# Thermal conductivity of a porous dielectric film: symmetric and incremental effective media

Two effective-medium models give the thermal conductivity $k$ of a film whose solid skeleton has conductivity $k_s$ and whose insulating spherical voids fill a volume fraction $P$:

$$\frac{k}{k_s}=1-\frac{3P}{2}\quad (P\le 2/3)\qquad\text{and}\qquad \frac{k}{k_s}=(1-P)^{3/2}.$$

The first is the symmetric Bruggeman model, the second the incremental (differential) model. Both follow from the temperature field around one sphere. They differ in what surrounds that sphere.

## Premises and conventions

1. Heat flow is steady and source-free, and it obeys Fourier's law $\mathbf q=-k\nabla T$ at the scale of a single void.
2. The skeleton is uniform and isotropic. Temperature and normal heat flux are continuous at every interface.
3. The voids are spheres that carry no heat. They are treated as the limit of a void conductivity that tends to zero, which also defines the temperature inside them.
4. The porosity $P$ is void volume divided by total film volume. The film is much thicker than its widest void.
5. The effective conductivity is the ratio of volume averages along the applied gradient, the $z$ direction: $k=-\langle q_z\rangle/\langle\partial T/\partial z\rangle$.

## Step 1: one sphere in a uniform medium

Place a sphere of radius $a$ and conductivity $k_i$ in a medium of conductivity $k_0$. Far away the temperature gradient is $G$ along $z$. Measure temperature from its value at the sphere's centre, and let $\theta$ be the angle from the $z$ axis.

In each region, steady source-free conduction requires $\nabla^2T=0$. The applied field $Gr\cos\theta$ varies as $\cos\theta$, and the interface conditions on a sphere preserve this angular form. The solutions of Laplace's equation with this form are $r\cos\theta$ and $\cos\theta/r^2$. The second diverges at the centre, so it is absent inside:

$$T_{\rm in}=C\,r\cos\theta,\qquad T_{\rm out}=\left(Gr+\frac{B}{r^2}\right)\cos\theta .$$

Continuity of temperature and of radial flux at $r=a$ gives

$$C=G+\frac{B}{a^3},\qquad k_iC=k_0\left(G-\frac{2B}{a^3}\right).$$

Write $B=\beta a^3G$. The first condition becomes $C=(1+\beta)G$, and the second becomes $k_i(1+\beta)=k_0(1-2\beta)$. Hence

$$\beta=\frac{k_0-k_i}{2k_0+k_i}.$$

Inside the sphere the gradient and the flux are therefore uniform:

$$\frac{\partial T}{\partial z}=(1+\beta)G,\qquad -q_z=k_i(1+\beta)G=k_0(1-2\beta)G .$$

For an insulating void, $k_i\to0$ and $\beta=1/2$. The gradient across the void is then $3G/2$, and the flux inside it is zero.

## Step 2: a small fraction of voids

Let voids occupy a small fraction $\varphi$ of a host with conductivity $k_0$. Assign to each void a concentric spherical cell of radius $R$, with $\varphi=a^3/R^3$. The premise of diluteness is that the other voids change the gradient acting on a given void by an amount that vanishes as $\varphi\to0$. This change affects the result at an order higher than $\varphi$.

The part of the cell outside the void contains the uniform gradient $G$ and the gradient of the term $B\cos\theta/r^2$. The $z$ component of the latter is

$$\frac{\partial}{\partial z}\left(\frac{B\cos\theta}{r^2}\right)=\frac{B(1-3\cos^2\theta)}{r^3}.$$

Its average over each concentric spherical surface vanishes, because

$$\int_0^\pi(1-3\cos^2\theta)\sin\theta\,d\theta=2-2=0 .$$

The mean gradient outside the void is thus $G$, and the mean flux there satisfies $-q_z=k_0G$. Adding the void with its volume weight $\varphi$ gives

$$\left\langle\frac{\partial T}{\partial z}\right\rangle=(1-\varphi)G+\varphi\,\frac{3G}{2}=\left(1+\frac{\varphi}{2}\right)G,$$

$$-\langle q_z\rangle=(1-\varphi)k_0G+\varphi\cdot 0=(1-\varphi)k_0G .$$

Their ratio, expanded to first order, is

$$\frac{k}{k_0}=\frac{1-\varphi}{1+\varphi/2}=1-\frac{3\varphi}{2}+O(\varphi^2).$$

The factor $3/2$ has two parts. The missing conducting volume contributes 1, and the raised gradient across the void contributes $1/2$.

## Step 3: the symmetric Bruggeman model

The symmetric model treats solid and void alike. Each region of either phase is represented by a sphere embedded in a uniform medium that has the unknown conductivity $k$ of the film itself. Every such sphere sees the same distant gradient $G$.

Let $\beta_v$ and $\beta_s$ be the values of $\beta$ for void and solid spheres, with $k_0=k$. The volume averages over both phases are

$$\left\langle\frac{\partial T}{\partial z}\right\rangle=\left[1+P\beta_v+(1-P)\beta_s\right]G,$$

$$-\langle q_z\rangle=k\left[1-2P\beta_v-2(1-P)\beta_s\right]G .$$

Self-consistency requires the mean gradient to equal $G$, so

$$P\beta_v+(1-P)\beta_s=0 .$$

The same condition makes $-\langle q_z\rangle=kG$. Both averages therefore agree with a uniform medium of conductivity $k$.

To treat every porosity, first give the voids a small conductivity $\varepsilon k_s$ with $\varepsilon>0$, and set $x=k/k_s$. The condition reads

$$P\,\frac{x-\varepsilon}{2x+\varepsilon}+(1-P)\,\frac{x-1}{2x+1}=0 .$$

For $x>0$ both denominators are positive. Multiplying by them and collecting powers of $x$ gives

$$2x^2-bx-\varepsilon=0,\qquad b=2-3P+\varepsilon(3P-1).$$

The product of the two roots is $-\varepsilon/2$, which is negative. There is thus one positive root:

$$x=\frac{b+\sqrt{b^2+8\varepsilon}}{4}.$$

As $\varepsilon\to0$, $b\to2-3P$ and the square root tends to $|2-3P|$. Therefore

$$\boxed{\frac{k}{k_s}=\begin{cases}1-\dfrac{3P}{2}, & 0\le P\le \dfrac23,\\ 0, & \dfrac23\le P\le1.\end{cases}}$$

At $P=2/3$ the solid still fills one third of the film, yet the model conducts no heat. Neither phase is assigned the role of a continuous host: exchanging the two phases together with their volume fractions leaves the self-consistency condition unchanged.

## Step 4: the incremental model

The incremental model starts from the dense solid, with $k(0)=k_s$, and adds voids in small portions. Two further premises define each step:

- The new voids are dilute and much wider than all earlier voids. The existing porous material then acts on them as a uniform host of conductivity $k(P)$.
- The new voids replace representative portions of this porous host, while the total volume stays fixed.

Let the new voids replace a fraction $\delta$ of the total volume. The replaced material was itself porous, so the solid fraction is multiplied by $1-\delta$:

$$1-P'=(1-P)(1-\delta)\quad\Longrightarrow\quad P'-P=(1-P)\,\delta .$$

The porosity rises by less than $\delta$ when $P>0$, because part of the replaced volume was already void.

Step 2 applies with $k_0=k(P)$ and $\varphi=\delta$:

$$k(P')-k(P)=-\frac{3}{2}\,\delta\,k(P)+O(\delta^2).$$

Divide by $P'-P=(1-P)\delta$ and let $\delta\to0$:

$$\frac{dk}{dP}=-\frac32\,\frac{k}{1-P}.$$

Separating the variables and integrating from the dense solid gives

$$\int_{k_s}^{k}\frac{dk'}{k'}=-\frac32\int_0^P\frac{dP'}{1-P'}\quad\Longrightarrow\quad\ln\frac{k}{k_s}=\frac32\ln(1-P),$$

and hence

$$\boxed{\frac{k}{k_s}=(1-P)^{3/2},\qquad 0\le P\le1 .}$$

This conductivity is positive for every $P<1$ and reaches zero at $P=1$. Since the voids carry no heat, a positive conductivity requires an unbroken solid path through the film. The construction thus keeps the solid connected up to $P=1$.

## Step 5: comparison of the two results

Define the difference for $0\le P\le2/3$ as

$$D(P)=(1-P)^{3/2}-\left(1-\frac{3P}{2}\right).$$

It vanishes at $P=0$, and its derivative is

$$D'(P)=\frac32\left(1-\sqrt{1-P}\right),$$

which is positive for $P>0$. The incremental conductivity therefore exceeds the symmetric one for $0<P\le2/3$. For $2/3<P<1$ it also does so, since the symmetric value is zero and the incremental value is positive.

Expansion about $P=0$ gives

$$D(P)=\frac{3P^2}{8}+O(P^3).$$

The two models share the initial slope $-3/2$, which is the single-void result of Step 2. Their difference begins at second order, where the assumed surroundings of each void enter.

The symmetric model falls in a straight line to zero at $P=2/3$, whereas the incremental model bends away from that line and reaches zero only at $P=1$. The figure shows $k/k_s$ from both models against the porosity $P$, for insulating spherical voids. The two curves leave $P=0$ together and separate gradually as voids are added.

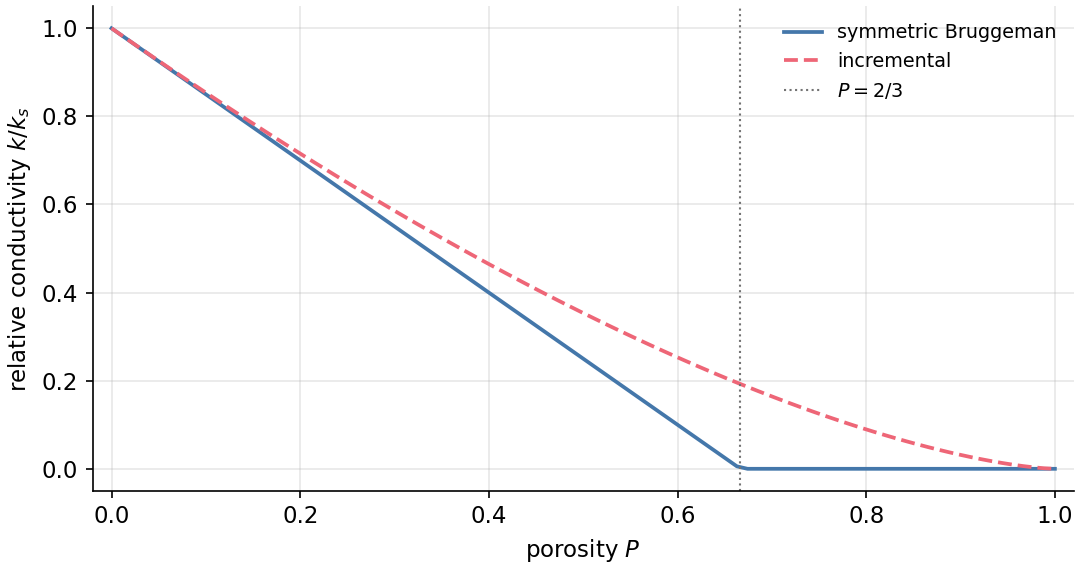

## Numerical illustration: hydrogenated amorphous boron nitride with nanovoids

Consider a model film of hydrogenated amorphous boron nitride with 10 percent nanovoids by volume. Its void-free skeleton, hydrogen included, has an assumed conductivity $k_s$ = 1.5 W/(m K). The film is 100 nm thick, and a uniform heat flux of 10⁸ W/m² crosses it. All the premises above are applied to this film.

The symmetric model gives

$$\frac{k}{k_s}=1-\frac{3P}{2},$$

which equals 0.8500. The incremental model gives

$$\frac{k}{k_s}=(1-P)^{3/2},$$

which equals 0.8538. For a flux $q$ through a film of thickness $t$, Fourier's law gives the temperature drop within the film as $\Delta T=qt/k$.

| Model | $k$ in W/(m K) | $\Delta T$ in K |
|---|---:|---:|
| Void-free skeleton | 1.500 | 6.667 |
| Symmetric Bruggeman | 1.275 | 7.843 |
| Incremental | 1.281 | 7.808 |

The conductivity falls by 15.0 percent in the symmetric model and by 14.6 percent in the incremental model. Both reductions exceed the void fraction, because each void also raises the gradient across itself.

The difference between the two ratios $k/k_s$ is 0.00381, of which the leading term $3P^2/8$ supplies 0.00375. Relative to the symmetric value, the incremental conductivity is higher by 0.45 percent. The absolute conductivities and temperature drops belong to the model film, since they rest on the assumed $k_s$.